## Recombination of atomic hydrogen in front of a planar filament array

### Premises and conventions

I let $x$ measure distance from the array plane into the gas, and I treat one side, $x\ge 0$. The density of hydrogen atoms is $n(x)$, the total density of gas particles is $M$, and the flux $J$ of atoms counts positive away from the array. A prime denotes $d/dx$. The premises are:

1. The state is steady, and all quantities depend on $x$ alone. The array holds the atom density at $n(0)=n_0>0$.
2. The gas is an ideal mixture of H and H$_2$ at uniform temperature $T$ and pressure $p$, so $M=p/(k_BT)$ is uniform.
3. Atoms disappear in the gas through $\mathrm{H+H+M\to H_2+M}$. The number of recombination events per volume and time is $kMn^2$, with one coefficient $k(T)$ for all third bodies. Dissociation in the gas is left out.
4. The gas region is deep: it extends to $x\to\infty$, where $n\to 0$. No wall consumes atoms at finite $x$.
5. There is no imposed flow. Atoms move by diffusion, $J=-Dn'$, with $D$ uniform. This form omits the counterflow of molecules, whose effect I bound below.
6. At fixed $T$, the diffusion coefficient is inversely proportional to pressure, $D\propto 1/p$.

The convention for $k$ matters for the factors that follow. One event removes two atoms, so the atom loss rate is $2kMn^2$.

### The balance equation

I take a slab of unit area between $x$ and $x+dx$. Atoms enter at the rate $J(x)$, leave at the rate $J(x+dx)$ and are consumed at the rate $2kMn^2\,dx$. In the steady state these rates balance:

$$J(x)-J(x+dx)-2kMn^2\,dx=0 .$$

Dividing by $dx$ and letting $dx\to0$ gives $J'=-2kMn^2$. With $J=-Dn'$ and uniform $D$ this becomes

$$D\,n''=2kM\,n^2,\qquad n(0)=n_0,\qquad n(\infty)=0 .$$

### The slope at large distance

I need $n'(\infty)$ before I can integrate. The right-hand side is not negative, so $n''\ge0$ and $n'$ never decreases with $x$.

Suppose $n'$ were positive at some point. It would stay at least that large from there on, and $n$ would grow without bound, against $n(\infty)=0$. Hence $n'\le0$ everywhere.

A nondecreasing function bounded above by zero has a limit. If this limit were negative, $n$ would eventually fall below zero, which a density cannot do. Therefore $n'(\infty)=0$.

### First integration

I multiply the balance equation by $n'$:

$$D\,n'n''=2kM\,n^2n' .$$

Both sides are derivatives, which gives

$$\frac{d}{dx}\left[\frac D2\,n'^2-\frac{2kM}{3}\,n^3\right]=0 .$$

The bracket is constant. At large $x$ both $n$ and $n'$ vanish, so the constant is zero, and

$$n'^2=\frac{4kM}{3D}\,n^3 .$$

Because $n'\le0$, I take the negative root:

$$n'=-2\sqrt{\frac{kM}{3D}}\;n^{3/2}.$$

### Second integration

Where $n>0$, I can use $n^{-1/2}$ as the variable:

$$\frac{d}{dx}\,n^{-1/2}=-\frac12\,n^{-3/2}\,n'=\sqrt{\frac{kM}{3D}} .$$

The right-hand side does not depend on $x$, so $n^{-1/2}$ rises linearly from its value at the array:

$$n^{-1/2}=n_0^{-1/2}+x\sqrt{\frac{kM}{3D}} .$$

This value is finite at each finite $x$. The density therefore cannot reach zero at a finite distance, and the division by $n^{3/2}$ is justified throughout. Multiplying by $\sqrt{n_0}$, inverting and squaring gives the result:

$$\boxed{\,n(x)=\frac{n_0}{(1+x/a)^2},\qquad a=\sqrt{\frac{3D}{kMn_0}}\,}$$

Each step followed from the balance equation and its boundary conditions, so this is their one nonnegative solution.

### Check by substitution

Differentiating the profile twice gives

$$n''=\frac{6n_0}{a^2}\,\frac{1}{(1+x/a)^4}=\frac{6}{a^2n_0}\,n^2 .$$

The balance equation requires $6D/(a^2n_0)=2kM$, and hence $a^2=3D/(kMn_0)$. This confirms the factor 3: it is the 6 from the second derivative divided by the 2 atoms lost per event.

### Flux and total loss

The atom flux is

$$J(x)=-Dn'=\frac{J_0}{(1+x/a)^3},\qquad J_0=\frac{2Dn_0}{a}.$$

Since $J$ vanishes at large $x$, the net entering flux must equal the total loss in the gas. Integrating the loss gives

$$\int_0^\infty 2kMn^2\,dx=2kMn_0^2\,a\int_0^\infty\frac{dv}{(1+v)^4}=\frac{2kMn_0^2a}{3}.$$

With $kMn_0=3D/a^2$ the right-hand side is $2Dn_0/a=J_0$, so the atom budget closes.

The fraction of the net entering flux that recombines beyond $x$ is $f=J/J_0=(1+x/a)^{-3}$. The depth beyond which a chosen fraction $f$ of this flux recombines is therefore

$$L_f=a\left(f^{-1/3}-1\right).$$

The density itself falls to half at $x_{1/2}=(\sqrt2-1)\,a$.

### Why the decay is algebraic

The relative loss rate of atoms is $2kMn$, which defines a local lifetime $\tau=1/(2kMn)$. At the array it is

$$\tau_0=\frac{1}{2kMn_0},\qquad\text{so that}\qquad a^2=6D\tau_0 .$$

Further out, $\tau=\tau_0(1+x/a)^2$. The atoms live longer as they become fewer. The local decay length follows from the profile:

$$\ell(x)=\frac{n}{|n'|}=\frac{a+x}{2}.$$

An exponential would have a constant $\ell$. Here $\ell$ grows linearly with distance, so the decay is not exponential.

The tail also loses its memory of the source. For $x\gg a$,

$$n\to\frac{n_0a^2}{x^2}=\frac{3D}{kMx^2},$$

and $n_0$ has cancelled. Since $(1+x/a)^2>(x/a)^2$, this expression is also an upper bound on $n$ at each $x>0$, whatever the value of $n_0$.

### Pressure scaling

At fixed $T$, $M\propto p$ and $D\propto1/p$, so the product $C=DM$ does not depend on pressure. I write

$$a=\sqrt{\frac{3DM}{kM^2n_0}}=\frac1M\sqrt{\frac{3C}{kn_0}}=\frac{k_BT}{p}\sqrt{\frac{3C}{kn_0}} .$$

The coefficient $k$ depends on temperature alone by premise 3. Thus, at fixed $n_0$ and $T$,

$$a\propto\frac1p .$$

One factor $p^{-1/2}$ comes from slower diffusion and the other from more frequent third-body encounters.

The condition of fixed $n_0$ is essential. If the atom fraction $n_0/M$ is held fixed instead, then $n_0\propto p$ and $a\propto p^{-3/2}$.

The entering flux behaves differently. Inserting $a$ gives

$$J_0=\frac{2Dn_0}{a}=2n_0^{3/2}\sqrt{\frac{kDM}{3}},$$

which contains $D$ and $M$ through their product. At fixed $n_0$ and $T$ the array therefore supplies the same flux at each pressure, while the atoms recombine within a layer whose thickness scales as $1/p$.

### Bound on the molecular counterflow

Recombination makes molecules, which must return to the array. I now restore their motion. Let $J_m$ be the flux of H$_2$. The recombination gives $J'=-2kMn^2$ and $J_m'=+kMn^2$, so $J+2J_m$ is constant. With no net throughflow of hydrogen nuclei this constant is zero, and $J_m=-J/2$.

The binary diffusion law with the total particle flux included is

$$J=-Dn'+\frac nM\,(J+J_m)=-Dn'+\frac{n}{2M}\,J ,$$

and therefore

$$J=\frac{-Dn'}{1-n/(2M)} .$$

The argument for the slope at infinity carries over to $J$. It never increases with $x$. A negative value would make $n$ grow without bound, and a positive limit would drive $n$ below zero. Hence $J\ge0$ and $J(\infty)=0$.

Multiplying $J'=-2kMn^2$ by $J$ and integrating from $x$ to infinity gives

$$J^2=4kMD\int_0^n\frac{s^2\,ds}{1-s/(2M)} .$$

The factor $1/(1-s/(2M))$ lies between 1 and $1/(1-n/(2M))$ over the range of integration. Hence

$$\frac{4kMD}{3}\,n^3\le J^2\le\frac{4kMD}{3}\,\frac{n^3}{1-n/(2M)} .$$

I write $g=2\sqrt{kM/(3D)}\,n^{3/2}$ for the slope without counterflow and $\varepsilon=n_0/(2M)$. Since $|n'|=J\,(1-n/(2M))/D$ and $n\le n_0$, the bounds become

$$(1-\varepsilon)\,g\le|n'|\le g .$$

Repeating the second integration with these two slopes encloses the profile:

$$\frac{n_0}{(1+x/a)^2}\le n(x)\le\frac{n_0}{\left[1+(1-\varepsilon)x/a\right]^2} .$$

The counterflow can thus stretch the length $a$ by at most the factor $1/(1-\varepsilon)$. The boxed profile is the limit $\varepsilon\to0$.

### Numerical illustration at 30 Torr

I take a model of hydrogen leaving a planar filament array at $p=$ 30 Torr. Its parameters are assumed:

- gas temperature $T=$ 1000 K,
- diffusion coefficient at this pressure $D=$ 300 cm$^2$ s$^{-1}$,
- recombination coefficient $k=$ 3 × 10⁻³³ cm$^6$ s$^{-1}$, in the convention of premise 3,
- atom density at the array $n_0=$ 5 × 10¹⁵ cm$^{-3}$.

The ideal-gas law gives $M=p/(k_BT)=$ 2.90 × 10¹⁷ cm$^{-3}$. The decay length is then

$$a=\sqrt{\frac{3D}{kMn_0}}=14.4\ \text{cm}.$$

The lifetime at the array is $\tau_0=$ 0.115 s, and the entering flux is $J_0=$ 2.08 × 10¹⁷ cm$^{-2}$ s$^{-1}$. The density has halved at $x_{1/2}=$ 5.96 cm. The profile and the relative net flux at three distances are:

| $x$ (cm) | $n$ (cm$^{-3}$) | $n/n_0$ | $J/J_0$ |
|---|---|---|---|
| 1 | 4.37 × 10¹⁵ | 0.874 | 0.817 |
| 5 | 2.75 × 10¹⁵ | 0.551 | 0.409 |
| 20 | 8.76 × 10¹⁴ | 0.175 | 0.0733 |

For a flux fraction $f=$ 0.01, the depth is $L_f=$ 52.4 cm. In the unbounded gas of the model, all but that fraction of the recombination takes place within this depth.

Far from the array, the density profiles for three values of $n_0$ approach the common tail $3D/(kMx^2)$ from below. They are plotted on logarithmic axes for the value of $n_0$ above and for values ten times smaller and ten times larger, with $p=$ 30 Torr, $T=$ 1000 K, $D=$ 300 cm$^2$ s$^{-1}$ and $k=$ 3 × 10⁻³³ cm$^6$ s$^{-1}$ held fixed. The larger $n_0$ is, the closer to the array its profile joins the tail.

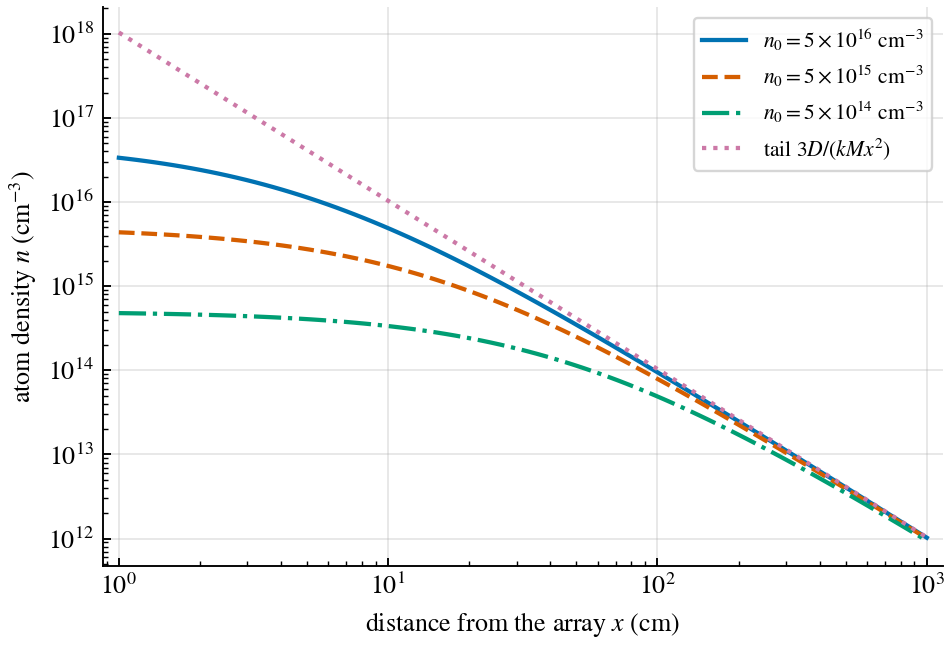

The counterflow parameter is $\varepsilon=$ 0.00863, so the molecules returning to the array stretch $a$ by at most 0.87 percent.

Raising the pressure to 60 Torr at the same $T$ and $n_0$ doubles $M$ and halves $D$. The decay length becomes 7.20 cm, half its former value, while $J_0$ stays at 2.08 × 10¹⁷ cm$^{-2}$ s$^{-1}$.